# Uphill current from a step-edge barrier

An atom deposited on a terrace can join the step that rises from that terrace, or it can cross the edge of the step that falls from it. A step-edge (Ehrlich–Schwoebel) barrier slows the crossing, so more atoms join the ascending step and the deposited material moves uphill on average. For a train of terraces of width $w$ under a deposition flux $F$, with perfect attachment at ascending steps and a barrier length $l$ at descending steps, the mean uphill adatom current per unit step length is

$$J=\frac{F\,w\,l}{2\,(w+l)},$$

which tends to $Fw/2$ for a strong barrier, $l\gg w$. This result follows from the hop rates of a single adatom under the premises below.

## 1. Conventions and premises

The steps are straight, parallel and one atomic layer high, and the layer height is $h_s$. The coordinate $x$ runs perpendicular to the steps and **increases downhill**. On the terrace under study the ascending step is at $x=0$ and the descending step is at $x=w$. Each step is the ascending step of the terrace below it and the descending step of the terrace above it.

The flux $F$ counts atoms per unit area and time. One atom of a completed layer occupies the area $\Omega$, so $\Omega F$ is the growth rate in monolayers per unit time. The adatom density $n(x)$ counts mobile atoms per unit area, and a prime denotes $d/dx$.

Currents count atoms per unit step length and time, and **an uphill current is positive**. With a diffusion coefficient $D$, Fick's law gives the current toward increasing $x$ as $-Dn'$. The local uphill current is therefore

$$j(x)=+D\,n'(x). \tag{1}$$

We use seven premises.

1. **Uniform train.** All terraces have the same width $w$.
2. **Uniform deposition.** The flux is constant in space and time. An atom starts to diffuse where it lands and does not desorb.
3. **Independent adatoms.** Adatoms are dilute, hop without bias on the terrace, do not interact and form no islands.
4. **Perfect attachment.** An adatom that reaches the foot of an ascending step is incorporated at once and does not detach.
5. **Slowed descent.** The hop over a descending edge is no faster than a hop on the terrace. An atom that makes it lands at the foot of that step and is incorporated there.
6. **Quasi-static growth.** The density is the steady one for steps at rest. The steps then advance according to the number of atoms they receive.
7. **Wide terraces.** A terrace is many atomic rows wide, so that $n$ can be treated as a smooth function of $x$.

## 2. From hop rates to the barrier length

Divide the terrace into $N$ rows of sites parallel to the steps, with a spacing $b$ that continues evenly across the steps, so that $w=Nb$. Row $r$ lies at $x=rb$, with $r=0,\dots,N-1$, and has adatom density $n_r$. Row 0 is at the foot of the ascending step, and premise 4 gives $n_0=0$.

An adatom hops to each of the two adjacent rows at the rate $\nu$. The exception is the hop from the last row over the edge, which has the rate $\nu_s\le\nu$ and ends at $x=w$, in row 0 of the next terrace.

In the steady state each row gains as many atoms as it loses. An interior row gains from the beam and from both neighbours, and it loses to both neighbours:

$$\nu\,(n_{r+1}-2n_r+n_{r-1})+F=0,\qquad 1\le r\le N-2. \tag{2}$$

The last row exchanges atoms with row $N-2$ and loses atoms over the edge. By premise 4 none return from below, so

$$\nu\,(n_{N-2}-n_{N-1})-\nu_s\,n_{N-1}+F=0. \tag{3}$$

To give (3) the same form as (2), define an auxiliary number $n_N$ by

$$\nu\,(n_{N-1}-n_N)=\nu_s\,n_{N-1}. \tag{4}$$

This $n_N$ is the continuation of the upper terrace's profile to $x=w$, as distinct from the density on the lower terrace. Substituting (4) into (3) gives (2) with $r=N-1$, so the whole effect of the barrier now sits in (4).

On the right of (4), write $n_{N-1}=n_N+(n_{N-1}-n_N)$. Collecting the differences gives $(\nu-\nu_s)(n_{N-1}-n_N)=\nu_s n_N$, or

$$n_N=l\,\frac{n_{N-1}-n_N}{b},\qquad l\equiv b\left(\frac{\nu}{\nu_s}-1\right). \tag{5}$$

Equation (5) defines the **barrier length** $l$. If both hops follow Arrhenius laws with the same prefactor, and the activation energy at the edge is higher by $\Delta E$, then at temperature $T$

$$l=b\left(e^{\Delta E/k_BT}-1\right). \tag{6}$$

Now apply premise 7 by letting $b\to0$ at fixed $w$, $l$ and $D=\nu b^2$. The second difference in (2) becomes $b^2n''$, and the difference quotient in (5) becomes $-n'(w)$. The problem to be solved is

$$D\,n''+F=0,\qquad n(0)=0,\qquad n(w)=-l\,n'(w). \tag{7}$$

The last condition says that the tangent to the profile at the descending edge reaches zero a distance $l$ beyond that edge. For $l>0$ it also says that the current over the edge is $-Dn'(w)=(D/l)\,n(w)$. With $l=0$ the edge is a perfect sink, $n(w)=0$, and for $l\to\infty$ it is a reflecting wall, $n'(w)=0$.

## 3. The adatom density

Integrate the differential equation in (7) once and call the constant of integration $Fx_0$:

$$j(x)=D\,n'(x)=F\,(x_0-x). \tag{8}$$

A second integration, with $n(0)=0$, gives

$$n(x)=\frac{F}{2D}\,x\,(2x_0-x). \tag{9}$$

The profile is a parabola with its maximum at $x_0$. By (8) the local current is uphill for $x<x_0$ and downhill for $x>x_0$, so $x_0$ divides the terrace into the parts that feed the two steps.

The condition at the descending edge fixes $x_0$. Inserting (8) and (9) and cancelling $F/D$ gives

$$\tfrac12\,w\,(2x_0-w)=l\,(w-x_0).$$

The terms in $x_0$ collect to $x_0(w+l)=\tfrac12w^2+lw$, and therefore

$$x_0=\frac{w\,(w+2l)}{2\,(w+l)}=w-\frac{w^2}{2\,(w+l)}. \tag{10}$$

The second form shows that $x_0$ rises monotonically from $w/2$ at $l=0$ toward $w$ as $l\to\infty$. From (10) we have $2x_0-w=wl/(w+l)$, so the density at the descending edge is

$$n(w)=\frac{F\,w^2\,l}{2D\,(w+l)}. \tag{11}$$

## 4. How the atoms divide between the steps

The current into the ascending step is $j_a=j(0)$. The current over the descending edge points downhill, so its magnitude is $j_d=-j(w)$. Equations (8) and (10) give

$$j_a=Fx_0=\frac{Fw\,(w+2l)}{2\,(w+l)},\qquad j_d=F\,(w-x_0)=\frac{Fw^2}{2\,(w+l)}. \tag{12}$$

Their sum is $j_a+j_d=Fw$, the number of atoms that land on the terrace per unit step length and time. The fraction of these atoms that descends is

$$f_d=\frac{j_d}{Fw}=\frac{w}{2\,(w+l)}, \tag{13}$$

which is one half without a barrier and less than one half for any $l>0$.

Each step receives $j_a$ from the terrace below it and $j_d$ from the terrace above it. Each incorporated atom adds the area $\Omega$ to the upper layer, so the step advances toward increasing $x$ with the velocity

$$v=\Omega\,(j_a+j_d)=\Omega Fw. \tag{14}$$

A uniform train thus moves rigidly, at a speed independent of the barrier, and it advances by one terrace width in the monolayer time $1/(\Omega F)$.

## 5. The mean current

We define $J$ as the average of the local uphill current over one period of the train:

$$J\equiv\frac1w\int_0^w j(x)\,dx. \tag{15}$$

In the continuum description an atom is incorporated at the position where it meets a step. The steps therefore add no displacement of their own, and the integral over the terrace contains the whole transport.

The same quantity is a time average. Consider a line parallel to the steps and fixed in the crystal. By (14), one whole terrace passes this line at constant speed in each monolayer time, so the line samples every value of $x$ with equal weight. Hence $J$ is also the net number of adatoms that cross the line in the uphill direction, per unit length and time, averaged over one monolayer time.

Since $j=Dn'$, the integral in (15) is a difference of boundary values:

$$J=\frac{D}{w}\,\bigl[n(w)-n(0)\bigr]=\frac{D\,n(w)}{w}. \tag{16}$$

A mean current flows because the barrier holds the density at the descending edge above the density at the ascending step. Inserting (11) gives the result:

$$\boxed{\,J=\frac{F\,w\,l}{2\,(w+l)}\,} \tag{17}$$

It is positive, and so uphill, for every $l>0$. The diffusion coefficient has cancelled, because the density in (11) is proportional to $1/D$ while the current in (16) is $D$ times that density. At fixed $F$ and $w$, the temperature enters through the ratio $\nu/\nu_s$ in $l$.

The local current (8) is linear in $x$, so its mean is also the mean of its end values, $J=(j_a-j_d)/2$. Together with $j_a+j_d=Fw$ this gives

$$j_a=\frac{Fw}{2}+J,\qquad j_d=\frac{Fw}{2}-J. \tag{18}$$

The barrier thus takes the current $J$ from the descending step and gives it to the ascending step. The difference between the two step currents is $2J$.

## 6. The same result from the fate of one atom

Equation (17) can be obtained without the density profile. Let $p_r$ be the probability that an atom starting in row $r$ ends at the descending step. From an interior row it moves to either neighbouring row with equal probability, so $p_r=(p_{r-1}+p_{r+1})/2$. With $p_0=0$ the solution is linear, $p_r=\kappa r$.

From the last row the atom descends with probability $\nu_s/(\nu+\nu_s)$, and otherwise it moves back to row $N-2$. Hence

$$(\nu+\nu_s)\,p_{N-1}=\nu\,p_{N-2}+\nu_s.$$

Inserting $p_r=\kappa r$ gives $\kappa\,[\nu+(N-1)\nu_s]=\nu_s$. By the definition of $l$ in (5), this is $\kappa=1/(N+l/b)$. An atom that lands at $x=rb$ therefore descends with probability

$$p(x)=\frac{x}{w+l}. \tag{19}$$

If the atom joins the ascending step, it has moved uphill by $x$. If it descends, it has moved downhill by $w-x$. Its expected uphill displacement is

$$s(x)=x\,(1-p)-(w-x)\,p=\frac{l\,x}{w+l}. \tag{20}$$

By premises 2 and 7 the landing points are spread uniformly over the terrace, so the mean displacement per deposited atom is

$$\bar s=\frac1w\int_0^w s(x)\,dx=\frac{w\,l}{2\,(w+l)}. \tag{21}$$

A mean current per unit length equals the total displacement made per unit area and time. In the steady state $F$ atoms per unit area and time complete their paths, each contributing $\bar s$ on average. Thus $J=F\bar s$, which is (17).

## 7. Strong and weak barriers

Equation (17) can be written in two equivalent ways:

$$J=\frac{Fw}{2}\left(1-\frac{w}{w+l}\right)=\frac{Fl}{2}\left(1-\frac{l}{w+l}\right). \tag{22}$$

**Strong barrier, $l\gg w$.** The first form gives

$$J\to\frac{Fw}{2}, \tag{23}$$

and $J$ lies below this limit by the fraction $w/(w+l)$. In the limit no atom descends, by (13). Every atom then travels from its landing point to the ascending step, and the mean of that distance is $w/2$. The current no longer depends on $\Delta E$ or $T$.

**Weak barrier, $l\ll w$.** The second form gives $J\to Fl/2$, independent of the terrace width, and $J$ lies below this limit by the fraction $l/(w+l)$.

**Dependence on slope.** The magnitude of the surface slope is $m=h_s/w$. Substituting $w=h_s/m$ into (17) gives

$$J(m)=\frac{F\,h_s\,l}{2\,(h_s+l\,m)}. \tag{24}$$

The current decreases as the flank steepens, and for a strong barrier it becomes $Fh_s/(2m)$.

## 8. Consequences for a mound

### Summits gain on valleys

Take a ridge whose two flanks are mirror images of each other. Mark a strip of width $L$ centred on the summit, with both edges in parts of the flanks where the step train is uniform. Per unit length of ridge and per unit time, the strip receives $FL$ atoms from the beam and, by Section 5, an average of $J$ atoms through each edge. A strip of the same width centred on a valley loses $J$ atoms through each edge instead.

Each atom adds the volume $\Omega h_s$. Averaged over a monolayer time, the mean heights of the two strips therefore rise at the rates

$$\frac{d\bar H_{\text{summit}}}{dt}=\Omega h_s\left(F+\frac{2J}{L}\right),\qquad \frac{d\bar H_{\text{valley}}}{dt}=\Omega h_s\left(F-\frac{2J}{L}\right). \tag{25}$$

As long as the trains at the strip edges stay uniform, the height difference grows at the rate $4\Omega h_sJ/L$. Without a barrier $J=0$, and the two strips rise together.

### Small width variations in a uniform train decay

Relax premise 1 while keeping the steps straight. Number the steps downhill by $k$, and let $w_k$ be the width of the terrace just below step $k$. The problem (7) involves one terrace at a time, so (18) holds on each terrace with its own width. Step $k$ moves with the velocity

$$v_k=\Omega\,[\,j_a(w_k)+j_d(w_{k-1})\,].$$

The width changes as $dw_k/dt=v_{k+1}-v_k$, and inserting (18) gives

$$\frac{dw_k}{dt}=\frac{\Omega F}{2}\,(w_{k+1}-w_{k-1})+\Omega\,[\,J(w_{k+1})-2J(w_k)+J(w_{k-1})\,]. \tag{26}$$

Put $w_k=w+\delta\,e^{\mathrm{i}qk+\omega t}$, with a small amplitude $\delta$ and $0<q\le\pi$. To first order in $\delta$,

$$\omega=\mathrm{i}\,\Omega F\sin q-4\Omega\,\frac{dJ}{dw}\,\sin^2\frac q2,\qquad \frac{dJ}{dw}=\frac{F\,l^2}{2\,(w+l)^2}. \tag{27}$$

For $l>0$ the real part of $\omega$ is negative for every such $q$. The uniform train of premise 1 is therefore linearly stable against variations of width among straight steps.

## 9. Range of validity

Equation (17) holds under premises 1 to 7. Three of them translate into small dimensionless numbers.

### Discrete rows (premise 7)

The difference equation (2) with $n_0=0$ is solved by $n_r=(F/2\nu)\,r\,(A-r)$, with a constant $A$. With $\lambda=l/b$, condition (5) reads $N(A-N)=\lambda\,(2N-1-A)$, so

$$A-N=\frac{\lambda\,(N-1)}{N+\lambda}.$$

A row holds $b\,n_r$ atoms per unit length, so the net uphill current between rows $r$ and $r+1$ is $b\nu\,(n_{r+1}-n_r)$. By (4) this expression also covers the hop over the edge. In the average over the $N$ links of one period the sum telescopes to $b\nu\,n_N/N=Fb\,(A-N)/2$, which is

$$J_{\text{rows}}=\frac{F\,l\,(w-b)}{2\,(w+l)}=J\left(1-\frac1N\right). \tag{28}$$

The lattice current lies below (17) by the fraction $1/N$, whatever the strength of the barrier. Premise 7 requires $N\gg1$.

### Moving steps (premise 6)

Measure $x$ from the ascending step as it moves with $v=\Omega Fw$. The steady density in this frame obeys $Dn''+vn'+F=0$, and the uphill current relative to the steps is $Dn'+vn$. We keep $n(0)=0$ and take the current over the moving edge to be $(D/l)\,n(w)$, as in Section 2. Integrating from $x$ to $w$ gives

$$Dn'+vn=F\,(w-x)-\frac{D}{l}\,n(w).$$

Multiply by $e^{vx/D}$, integrate from $0$ to $w$, and substitute $u=1-x/w$. The outcome is

$$D\,n(w)=Fw^2g_1-\frac{Dw}{l}\,n(w)\,g_0,$$

where

$$g_0=\int_0^1e^{-Pu}\,du,\qquad g_1=\int_0^1u\,e^{-Pu}\,du,\qquad P=\frac{vw}{D}=\frac{\Omega Fw^2}{D}.$$

The Péclet number $P$ is the ratio of the diffusion time $w^2/D$ to the monolayer time. The current relative to the crystal is still $Dn'$, so (16) applies. Solving for $n(w)$ and expanding with $g_0=1-P/2+O(P^2)$ and $g_1=\tfrac12-P/3+O(P^2)$ gives

$$J_{\text{moving}}=\frac{F\,w\,l\,g_1}{l+w\,g_0}=J\left[1-P\left(\frac23-\frac{w}{2\,(w+l)}\right)+O(P^2)\right]. \tag{29}$$

Premise 6 requires $P\ll1$.

### Dilute adatoms and no islands (premise 3)

Since $x_0\le w$, equation (9) gives the bounds

$$n(x)\le\frac{F}{2D}\,x\,(2w-x)\le\frac{Fw^2}{2D}.$$

The fraction of occupied sites, $\Omega n$, is therefore at most $P/2$, and $P\ll1$ also makes the adatoms dilute.

For island formation we take the rate of pair formation per unit area to be $\sigma Dn^2$, with a dimensionless capture number $\sigma$. Let $Q$ be the number of pairs formed in a patch of area $w^2$ during one monolayer time. Since $\int_0^wx^2(2w-x)^2\,dx=8w^5/15$, the terrace average of $n^2$ satisfies $\langle n^2\rangle\le2F^2w^4/(15D^2)$. Hence

$$Q=\frac{\sigma D\,\langle n^2\rangle\,w^2}{\Omega F}\le\frac{2\sigma F\,w^6}{15\,D\,\Omega}. \tag{30}$$

We take $Q\ll1$ as the condition for terraces free of islands. At given $F$ and $D$ it limits the terrace width from above, and so it limits the slope in (24) from below.

## 10. Numerical illustration: a Pt(111) mound flank

We treat a model of a mound flank on a (111) platinum film. The film grows at 400 K and at 0.01 monolayers per second, and the terraces of the flank are 30 rows wide. The following parameters are assumed, so the results belong to the model:

- a nearest-neighbour distance $d$ of 0.28 nm;
- an activation energy $E_d$ of 0.30 eV for a hop on the terrace;
- an additional step-edge barrier $\Delta E$ of 0.25 eV, with the same prefactor for both hops;
- a capture number $\sigma$ of 2;
- an attempt frequency $\Gamma_0=k_B\Theta_D/(2\pi\hbar)$, where the Debye temperature $\Theta_D$ of platinum is 240 K (compiled value, listed by Wikipedia).

The sites of the model form a triangular lattice, and the steps run along a close-packed direction. The geometry of an fcc (111) layer then gives $b=\sqrt3\,d/2$, $\Omega=bd$ and $h_s=\sqrt{2/3}\,d$. The hop rate to one neighbouring site is $\Gamma=\Gamma_0e^{-E_d/k_BT}$. Each site has two neighbours in each adjacent row, so $\nu=2\Gamma$ and $D=\nu b^2=\tfrac32\Gamma d^2$.

| Quantity | Value |
|---|---|
| Row spacing $b$ | 0.242 nm |
| Area per atom $\Omega$ | 0.0679 nm² |
| Terrace width $w=Nb$ | 7.27 nm |
| Slope $m=h_s/w$ | 0.0314 |
| Flux $F$ | 0.147 nm⁻² s⁻¹ |
| Attempt frequency $\Gamma_0$ | 5.00 × 10¹² s⁻¹ |
| Diffusion coefficient $D$ | 9.76 × 10⁷ nm² s⁻¹ |
| Barrier length $l$, from (6) | 342 nm |
| Step velocity $v$, from (14) | 0.0727 nm s⁻¹ |

**Premises.** The Péclet number $P$ is 5.4 × 10⁻⁹, and the bound (30) on $Q$ is 8.8 × 10⁻⁴. Both are far below one, so the model flank is quasi-static, dilute and free of islands in the sense of Section 9. The discreteness of the rows lowers the current by 3.3 %, according to (28), and this is the larger of the two corrections (28) and (29).

**Regime.** The ratio $l/w$ is 47.0, which places the flank in the strong-barrier regime. By (13), 1.0 % of the deposited atoms descend, and the rest join the ascending step. By (21), a deposited atom moves uphill by 3.56 nm on average, compared with a half-width $w/2$ of 3.64 nm.

**Current.** Equation (17) gives a mean uphill current $J$ of 0.525 atoms per nanometre of step per second. The strong-barrier limit $Fw/2$ is 0.536 atoms per nanometre per second, and $J$ falls short of it by 2.1 %. By (25), two such flanks make a summit strip of width 100 nm rise 7.1 % faster than the film as a whole, while a valley strip of the same width rises more slowly by the same amount.

The current bends over from the weak-barrier line $Fl/2$ to the plateau $Fw/2$ around $l=w$, where the two limits cross and (17) gives half their common value. The plot shows $J$ against the barrier length on logarithmic axes, with the terrace width held at 7.27 nm and the flux at 0.147 nm⁻² s⁻¹. The model flank, with a barrier length of 342 nm, lies well out on the plateau, where a stronger barrier would add little to the current.

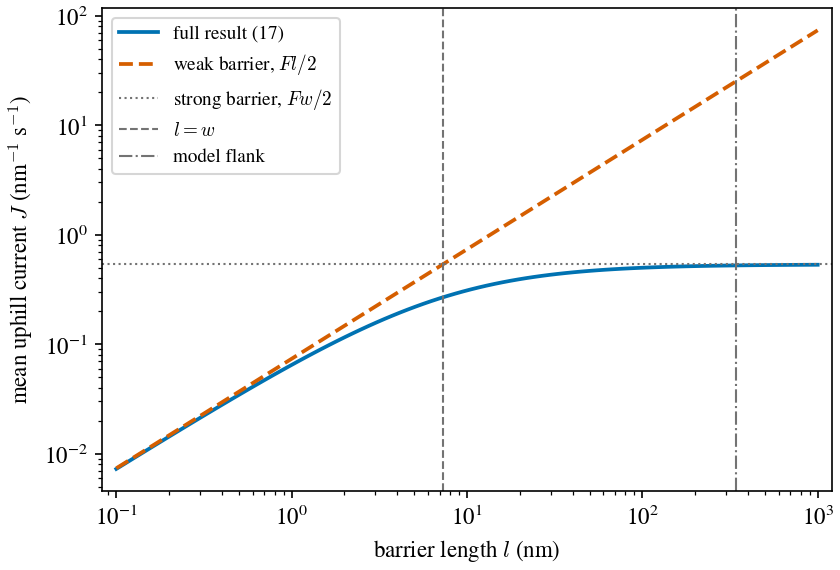

